Shadow of a conical tunnelling tip in an Fe beam on W(110)

I want the part of a W(110) surface that receives no Fe while a tunnelling tip stands over it. The beam arrives at p = 70° from the surface normal. The smallest model I can find for the tip has two elements, one point and one disc.

**Premises and conventions**

The surface is the plane z = 0. The tip is a solid circular cone, with its axis along the normal and its apex pointing down. Its half-angle g is measured between axis and side. The beam is perfectly collimated, and Fe atoms fly in straight lines and stay where they first hit, on the tip or on the surface. The polar angle p lies between 0 and π/2. I let x increase along the surface in the direction in which the atoms travel, so the source is on the negative-x side. A ray that touches the side of the cone counts as blocked.

The numbers below belong to a model tip with these assumed parameters:
- half-angle g = 15°
- gap between apex and surface d = 1 nm
- cone height H = 1000 nm

**The model: one point and one disc**

The apex is the point A = (0, 0, d). The top of the cone is a horizontal disc of radius a = H tan g, centred at (0, 0, d + H). The solid cone is the set of all straight segments from A to points of this disc, so these two elements fix it completely.

The beam carries a point (X, Y, Z) to the surface point (X + Z tan p, Y). This map is linear, so it turns segments into segments. Therefore:

- A casts its shadow at Q = (d tan p, 0).
- The disc casts a disc of the same radius a, with its centre at x = (d + H) tan p.
- The centre of the shadow disc lies at the distance D = H tan p from Q.
- The shadow of the whole cone is the set of all segments from Q to the shadow disc.

**Case p > g**

Now D > a, and Q lies outside the shadow disc. The two tangents from Q to the disc bound the shadow. At the point of contact the radius is perpendicular to the tangent, which gives a right triangle with hypotenuse D and with side a opposite the half-angle u:

sin u = a/D = tan g / tan p.

The height H has cancelled. The tangent length is

ℓ = √(D² − a²) = H √(tan²p − tan²g).

I still have to check that the shadow fills the wedge. Take a direction at angle φ from the x axis, with |φ| ≤ u. From Q the shadow reaches without a break to the far side of the disc, at the distance

D cos φ + √(a² − D² sin²φ) ≥ D cos φ ≥ D cos u = ℓ.

So within the distance ℓ of Q the shadow is exactly the wedge of half-angle u. No part of the shadow lies outside the wedge at any distance. As H → ∞, ℓ → ∞ and the whole wedge is dark.

How much does the wedge narrow as the beam tilts away from the normal? The half-angle u is plotted against p for cones with g = 5°, 10° and 15°, with the Fe beam at p = 70° marked. Each curve falls as p grows, a sharper tip gives a narrower wedge at every p, and for g = 15° the half-angle rises steeply to a right angle as p comes down to g.

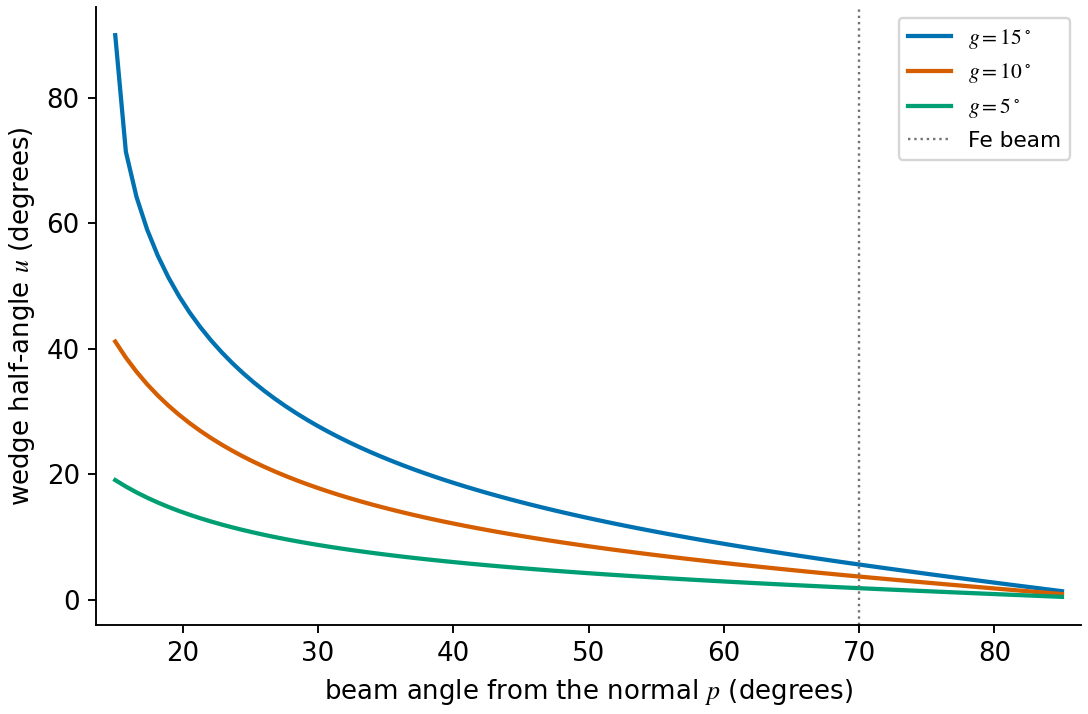

**Numbers for the Fe beam**

- tan g = 0.268 and tan p = 2.75
- wedge half-angle u = 5.60°, full opening 11.2°
- wedge point Q at 2.75 nm from the foot of the tip axis, on the side away from the source
- exact wedge out to ℓ = 2730 nm from Q

To turn this into missing Fe, I assume a dose of n = 10 atoms per nm² of surface on the open area. In a circle of radius r ≤ ℓ around Q, the dark sector has the area u r². The mean number of atoms kept off the surface there is

N = n u r².

For r = 100 nm this is N = 9770, which is a fraction u/π = 3.11 % of the dose on that circle.

**Comparison with the general statement**

The general statement concerns an infinitely long cone. I derive it separately, by following a ray back from the surface, without the disc or its tangents.

Take a surface point at distance ρ > 0 from Q and at angle φ from the x axis. Going back along the beam to a height h above the apex, I arrive at the horizontal position (ρ cos φ − h tan p, ρ sin φ) relative to the cone axis. The ray is blocked if, for some h > 0, its distance from the axis is at most h tan g. With w = ρ/h the condition reads

(w cos φ − tan p)² + w² sin²φ ≤ tan²g for some w > 0.

The left side equals

(w − tan p cos φ)² + tan²p sin²φ.

For cos φ > 0 its minimum is at w = tan p cos φ, with the value tan²p sin²φ. The point is then dark exactly when

tan p |sin φ| ≤ tan g.

For cos φ ≤ 0 the left side exceeds tan²p for every w > 0, so with p > g the point is lit. Together these give the wedge |φ| ≤ u with sin u = tan g / tan p, the same as in the model.

Two directions at p = 70° show the criterion at work, with tan g = 0.268:

φ = 5°: tan p sin φ = 0.239, dark
φ = 10°: tan p sin φ = 0.477, lit

**Case p ≤ g**

For p < g I have D < a, so Q lies inside the shadow disc. The disc is convex and contains every segment from Q to its own points, so the shadow is the disc alone. The foot of the tip axis, directly below the apex, is at the distance (d + H) tan p from the disc centre. It is dark when this distance is at most H tan g, that is, when

H ≥ d tan p / (tan g − tan p).

For a second beam at p = 10° and the same tip, the required height is 1.92 nm. The model cone is taller, so the surface point under its apex receives no Fe. In the limit H → ∞ the disc covers any chosen surface point, and the entire plane is dark.

At p = g the discs pass through Q. For d > 0 the foot is lit, because (d + H) tan g > H tan g. For d → 0 the foot merges with Q, and the ray that reaches it grazes the side of the cone. With grazing rays counted as blocked, the apex point of a touching cone is therefore shadowed for p ≤ g.

For p > g and any d > 0 the foot is lit, since the whole shadow begins at Q, a distance d tan p downstream.

**Choosing the tip**

Solving the wedge formula for the tip gives the largest half-angle that keeps the wedge within a chosen u₀:

tan g = tan p sin u₀.

For u₀ = 3° at p = 70° the tip may have a half-angle of at most 8.18°.

**Result**

A long cone with its apex at the surface shadows a collimated beam with p > g over a wedge that points away from the source, with sin u = tan g / tan p. The point-and-disc model gives this angle at any finite height and adds the distance ℓ out to which the wedge is complete.